Dear colleague,

One of the premises that turn the Padé bounds on the dispersion coefficient $C_6$ into bounds on an interaction energy is that the field of a fluctuating dipole on one atom reaches the other atom without delay. I will show you the step at which this assumption enters, drop it, and derive the first correction for two ground-state hydrogen atoms. The correction is repulsive, varies as $R^{-4}$ with the separation $R$, and is bracketed by the same approximants that bracket $C_6$. At a separation of 20 bohr its size lies between 0.140 and 0.157 percent of the non-retarded energy.

## What I keep fixed

I use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that energies are in hartree, lengths are in bohr, and the speed of light $c$ is 137.036. The two atoms are identical and isotropic, and they are in their ground states, in vacuum at zero temperature. Their nuclei are fixed, their electrons obey the non-relativistic Schrödinger equation, and their charge clouds are taken not to overlap. They couple through their electric dipole moments, and the energy is taken to second order in the coupling between the dipoles. Every energy below is this dipole–dipole energy.

Let $\omega_k$ be the excitation energies of one atom and $f_k$ its dipole oscillator strengths. The polarizability at imaginary frequency $iw$ and the moments of the spectrum are

$$\alpha(iw)=\sum_k\frac{f_k}{\omega_k^2+w^2},\qquad S(m)=\sum_k f_k\,\omega_k^{m},$$

where the sums include the continuum. In the ground state $\omega_k>0$ and $f_k\ge0$, and the Thomas–Reiche–Kuhn sum rule gives $S(0)=N$, the number of electrons. It follows that $0<w^2\alpha(iw)\le N$ for $w>0$, and that $w^2\alpha(iw)\to N$ as $w\to\infty$.

## The bounds on the polarizability

Put $y=w^2$, $t_k=\omega_k^{-2}$ and $a_k=f_kt_k$. Then

$$\alpha(iw)=\sum_k\frac{a_k}{1+yt_k}=\sum_{j\ge0}(-1)^jS(-2j-2)\,y^j ,$$

where the power series converges for $w$ below the lowest excitation energy. Because the weights $a_k$ are non-negative, this is a Stieltjes series. Let $[m/n]$ be its Padé approximant, the ratio of polynomials of degrees $m$ and $n$ in $y$ that reproduces the series through $y^{m+n}$, and write $L_n=[n-1/n]$. The Padé theorem for Stieltjes series states that for every $y\ge0$, also beyond the radius of convergence,

$$L_n\le L_{n+1}\le\alpha(iw)\le[n/n]. \tag{1}$$

You can check the lowest case directly. With $\bar t=S(-4)/S(-2)$ we have $L_1=S(-2)/(1+y\bar t)$, and

$$\alpha(iw)-L_1=\frac{y^2}{(1+y\bar t)^2}\sum_k\frac{a_k(t_k-\bar t)^2}{1+yt_k}\ge0 .$$

For a spectrum with more than $n$ lines, the upper approximant $[n/n]$ tends to a positive constant at large $y$. For instance, $[0/0]=S(-2)$, and $[1/1]$ tends to $S(-2)-S(-4)^2/S(-6)$. To obtain an upper bound that decays, I bring in the sum rule through

$$B(y)=N-y\,\alpha(iw)=\sum_k\frac{f_k}{1+yt_k}=N-S(-2)\,y+S(-4)\,y^2-\dots$$

This is again a Stieltjes series, so its approximant $[n-1/n]_B$ lies below it, and therefore

$$\alpha(iw)\le U_n\equiv\frac{N-[n-1/n]_B}{y}. \tag{2}$$

Each $U_n$ falls off as $N/w^2$, and the first is $U_1=S(-2)/[1+yS(-2)/N]$. Inequalities (1) and (2) concern a single atom and make no use of the way a field travels between two atoms.

## Where the assumption enters

Under the premises above, the Casimir–Polder formula gives the energy of the pair as

$$E(R)=-\frac1{2\pi}\int_0^\infty\alpha(iw)^2\,\operatorname{tr}\mathbf T^2\,dw ,$$

where $\mathbf T\mathbf p$ is the electric field at one atom of a dipole $\mathbf p$ of frequency $iw$ at the other. Maxwell's equations give $\mathbf T=(\nabla\nabla-\kappa^2\mathbf 1)\,e^{-\kappa R}/R$ with $\kappa=w/c$. In terms of $x=wR/c$, which is the transit time of light in units of $1/w$, the component along the axis and the two equal components across it are

$$T_\parallel=\frac{2(1+x)e^{-x}}{R^3},\qquad T_\perp=-\frac{(1+x+x^2)e^{-x}}{R^3}.$$

Hence $\operatorname{tr}\mathbf T^2=T_\parallel^2+2T_\perp^2=6g(x)/R^6$, with

$$g(x)=e^{-2x}\left(1+2x+\tfrac53x^2+\tfrac23x^3+\tfrac13x^4\right).$$

The coefficient that you would obtain by multiplying the attraction at one distance by $R^6$ is thus

$$C(R)\equiv-R^6E(R)=\frac3\pi\int_0^\infty\alpha(iw)^2\,g(wR/c)\,dw. \tag{3}$$

The assumption of no delay enters here: it lets $c\to\infty$ and so replaces $g$ by $g(0)=1$ at every frequency. What remains is the constant

$$C_6=\frac3\pi\int_0^\infty\alpha(iw)^2\,dw. \tag{4}$$

Inserting the positive functions $L_n$ in (4) gives a rising sequence of lower bounds. Inserting $[n/n]$ gives a divergent integral, whereas $U_n$ gives a finite upper bound. A one-pole function $S(-2)/(1+w^2/\Omega^2)$ yields $\tfrac34S(-2)^2\Omega$, and $\Omega^2$ equals $S(-2)/S(-4)$ for $L_1$ and $N/S(-2)$ for $U_1$. The first pair of bounds is therefore

$$\frac34\,\frac{S(-2)^{5/2}}{S(-4)^{1/2}}\le C_6\le\frac34\,N^{1/2}S(-2)^{3/2}. \tag{5}$$

## The first correction

I now keep $c$ finite. For small $x$ the kernel is $g=1-\tfrac13x^2+\tfrac13x^4+\dots$, with no linear or cubic term. This series cannot be integrated term by term in (3): since $w^4\alpha^2\to N^2$, the $x^2$ term gives a convergent integral but the $x^4$ term gives a divergent one. I therefore split off the quadratic term and keep the rest whole,

$$g(x)=1-\tfrac13x^2+h(x).$$

Differentiation gives

$$g'(x)=-\tfrac23\,x\,(1+2x+x^3)\,e^{-2x},\qquad h'(x)=\tfrac23\,x\left[1-(1+2x+x^3)\,e^{-2x}\right].$$

The first expression shows that $g$ falls monotonically from 1 to 0, so that $C(R)$ decreases with $R$ and lies below $C_6$. The power series of the exponential gives $e^{2x}\ge1+2x+x^3$, so $h'\ge0$, and with $h(0)=0$ this makes $h$ non-negative. Substitution in (3) gives

$$E(R)=-\frac{C_6}{R^6}+\frac{W}{c^2R^4}-\frac{\rho(R)}{R^6}, \tag{6}$$

with

$$W=\frac1\pi\int_0^\infty w^2\alpha(iw)^2\,dw,\qquad \rho(R)=\frac3\pi\int_0^\infty\alpha(iw)^2\,h(wR/c)\,dw\ge0 .$$

The term in $W$ is the first correction. It is repulsive because $W>0$, and it overstates the loss of attraction because $\rho\ge0$.

To bound the remainder, I use $\alpha\le N/w^2$ and change the variable to $x$, which leaves the integral of $h/x^4$. In an integration by parts the boundary terms vanish, since $h$ behaves as $x^4/3$ at small $x$ and as $x^2/3$ at large $x$. Thus

$$\int_0^\infty\frac{h}{x^4}\,dx=\frac29\int_0^\infty\left[\frac{1-(1+2x)e^{-2x}}{x^2}-xe^{-2x}\right]dx=\frac29\left(2-\frac14\right)=\frac7{18},$$

where the first term in the bracket is the derivative of $(e^{-2x}-1)/x$. The result is

$$0\le\rho(R)\le\frac{7N^2}{6\pi}\left(\frac Rc\right)^3. \tag{7}$$

As $R/c\to0$ at fixed $x$, the frequency $w=cx/R$ grows and $w^2\alpha\to N$. By dominated convergence the ratio of $\rho$ to its upper limit in (7) then tends to 1, so the term that follows the first correction is of order $c^{-3}R^{-3}$ in the energy.

The integrand of $W$ is $\alpha^2$ times a non-negative weight, so $L_n$ and $U_n$ bound $W$ just as they bound $C_6$. The one-pole function gives $\tfrac14S(-2)^2\Omega^3$, and the companion of (5) is

$$\frac14\,\frac{S(-2)^{7/2}}{S(-4)^{3/2}}\le W\le\frac14\,N^{3/2}S(-2)^{1/2}. \tag{8}$$

You therefore need no atomic data for the correction beyond those already used for $C_6$.

## Its size for two hydrogen atoms

For hydrogen $N=1$ and the ground state is $\psi_0=e^{-r}/\sqrt\pi$, with energy $E_0$ under the Hamiltonian $H_0$. Applying $(H_0-E_0)^{-1}$ a total of $j$ times to $r\cos\theta\,\psi_0$ gives $u_j(r)\cos\theta\,\psi_0$. Here $u_0=r$, and each further $u_j$ is the polynomial that vanishes at the origin and satisfies

$$-\tfrac12u_{j}''+\left(1-\frac1r\right)u_{j}'+\frac{u_{j}}{r^2}=u_{j-1}.$$

The first is $u_1=r+r^2/2$. Since $f_k=2\omega_k|\langle k|r\cos\theta|0\rangle|^2$, the moments are

$$S(-i-j-1)=\frac83\int_0^\infty u_iu_j\,r^2e^{-2r}\,dr .$$

This gives $S(-2)=9/2$, $S(-4)$ = 319/12, $S(-6)$ = 172.188 and $S(-8)$ = 1162.09. These moments and $N$ fix the second pair of approximants,

$$L_2=\frac{S(-2)+[q_1S(-2)-S(-4)]\,y}{1+q_1y+q_2y^2},\qquad U_2=\frac{S(-2)+Np_2\,y}{1+p_1y+p_2y^2}.$$

Matching $L_2$ to the series through $y^3$ gives $q_1$ = 9.5651 and $q_2$ = 18.241. Matching $U_2$ through $y^2$ gives $p_1$ = 8.2994 and $p_2$ = 10.764. The table lists the bounds in atomic units, from (5) and (8) for the first pair and by quadrature for the second.

| Approximant | Kind of bound | $C_6$ | $W$ |
|---|---|---|---|
| $L_1$ | lower | 6.249 | 0.353 |
| $L_2$ | lower | 6.470 | 0.431 |
| $U_2$ | upper | 6.540 | 0.477 |
| $U_1$ | upper | 7.159 | 0.530 |

By (6), the first correction removes the fraction $(R/\ell)^2$ of the non-retarded attraction, where $\ell=c\sqrt{C_6/W}$. Pairing each lower bound of the second pair with the opposite upper bound places $\ell$ between 505 and 534 bohr, that is, between 26.7 and 28.3 nm.

By (7), the remainder divided by the first correction is at most $7N^2R/(6\pi cW)$. With the lower bound on $W$ from $L_2$, this ratio is at most $R$ divided by 159 bohr. At 20 bohr the remainder is thus at most 12.6 percent of the correction.

The full loss can be bracketed without any expansion, because

$$C_6-C(R)=\frac3\pi\int_0^\infty\alpha(iw)^2\,[1-g(wR/c)]\,dw$$

also has a non-negative weight. I evaluate this integral with $L_2$ and with $U_2$, and divide each value by the opposite bound on $C_6$ to obtain the last column below.

| $R$ (bohr) | $R$ (nm) | First correction $(R/\ell)^2$ (percent) | Full loss $1-C(R)/C_6$ (percent) |
|---|---|---|---|
| 20 | 1.06 | 0.140 to 0.157 | 0.128 to 0.141 |
| 50 | 2.65 | 0.877 to 0.981 | 0.704 to 0.773 |
| 100 | 5.29 | 3.51 to 3.93 | 2.35 to 2.56 |
| 200 | 10.6 | 14.0 to 15.7 | 7.02 to 7.51 |

The second pair of bounds on $C_6$ has a width of 1.08 percent of its lower end. At 20 bohr the loss through retardation is smaller than this width, and at 100 bohr it is larger.

## Which bounds you can still use

Since $g$ is positive, (1) and (2) can be inserted directly in (3), and for every $R$

$$\frac3\pi\int_0^\infty L_n^2\,g(wR/c)\,dw\le C(R)\le\frac3\pi\int_0^\infty U_n^2\,g(wR/c)\,dw. \tag{9}$$

The exponential decay of $g$ also makes the integrals of $[n/n]^2$ finite, so their divergence in (4) was itself a consequence of neglecting the delay. With $\int_0^\infty g\,dx=23/12$, the lowest of them, $[0/0]=S(-2)$, gives

$$-E(R)\le\frac{23\,c\,S(-2)^2}{4\pi R^7}.$$

This bound forces $C(R)\to0$ at large $R$. An upper bound on $C_6$ thus remains an upper bound on $C(R)$ at every distance, whereas every positive lower bound on $C_6$ ceases to bound $C(R)$ beyond some distance.

For hydrogen, (9) with $n=2$ locates that distance. Its lower side falls to the first lower bound, 6.249, at 125 bohr, and its upper side does so at 142 bohr. The inequality $-R^6E\ge\tfrac34S(-2)^{5/2}/S(-4)^{1/2}$ is therefore true below 6.61 nm and false above 7.53 nm. The tighter bound from $L_2$, 6.470, is crossed by the upper side of (9) already at 60.2 bohr. Beyond that separation, which is 3.19 nm, the value of $-R^6E$ that you would extract lies below the whole interval from 6.470 to 6.540 that contains $C_6$, while it still lies within (9).

How far out does a lower bound on $C_6$ still bound $C(R)$? The plot shows the two sides of (9) for hydrogen with $n=2$, which enclose $C(R)$, against the horizontal lower bounds on $C_6$: the upper side drops below the bound from $L_2$ at 60.2 bohr and below that from $L_1$ at 142 bohr. The remaining curve, $C_6-WR^2/c^2$ evaluated with $U_2$, follows the upper side at small $R$ and then falls beneath it, because the first correction overstates the loss of attraction.

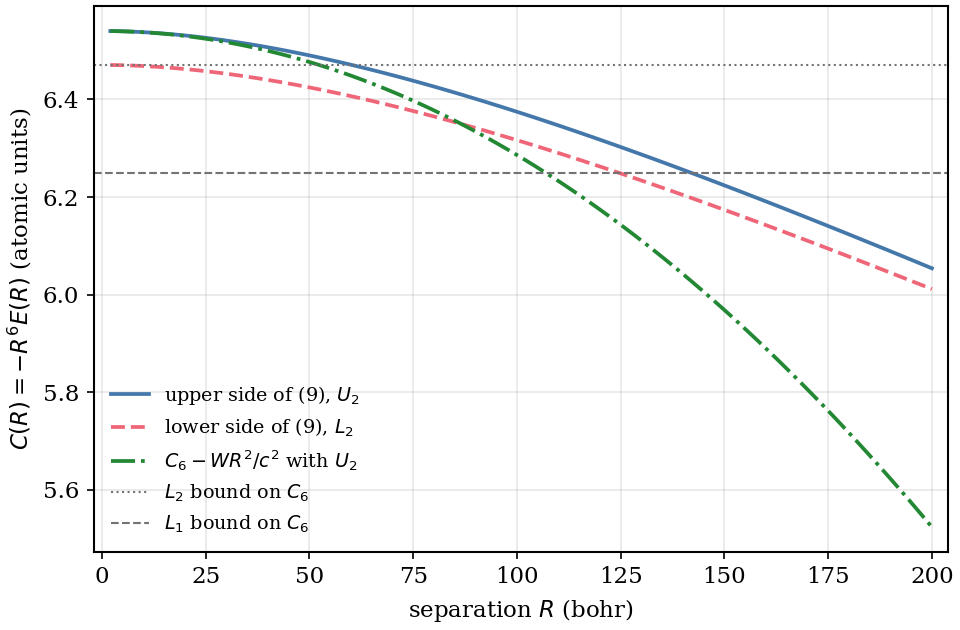

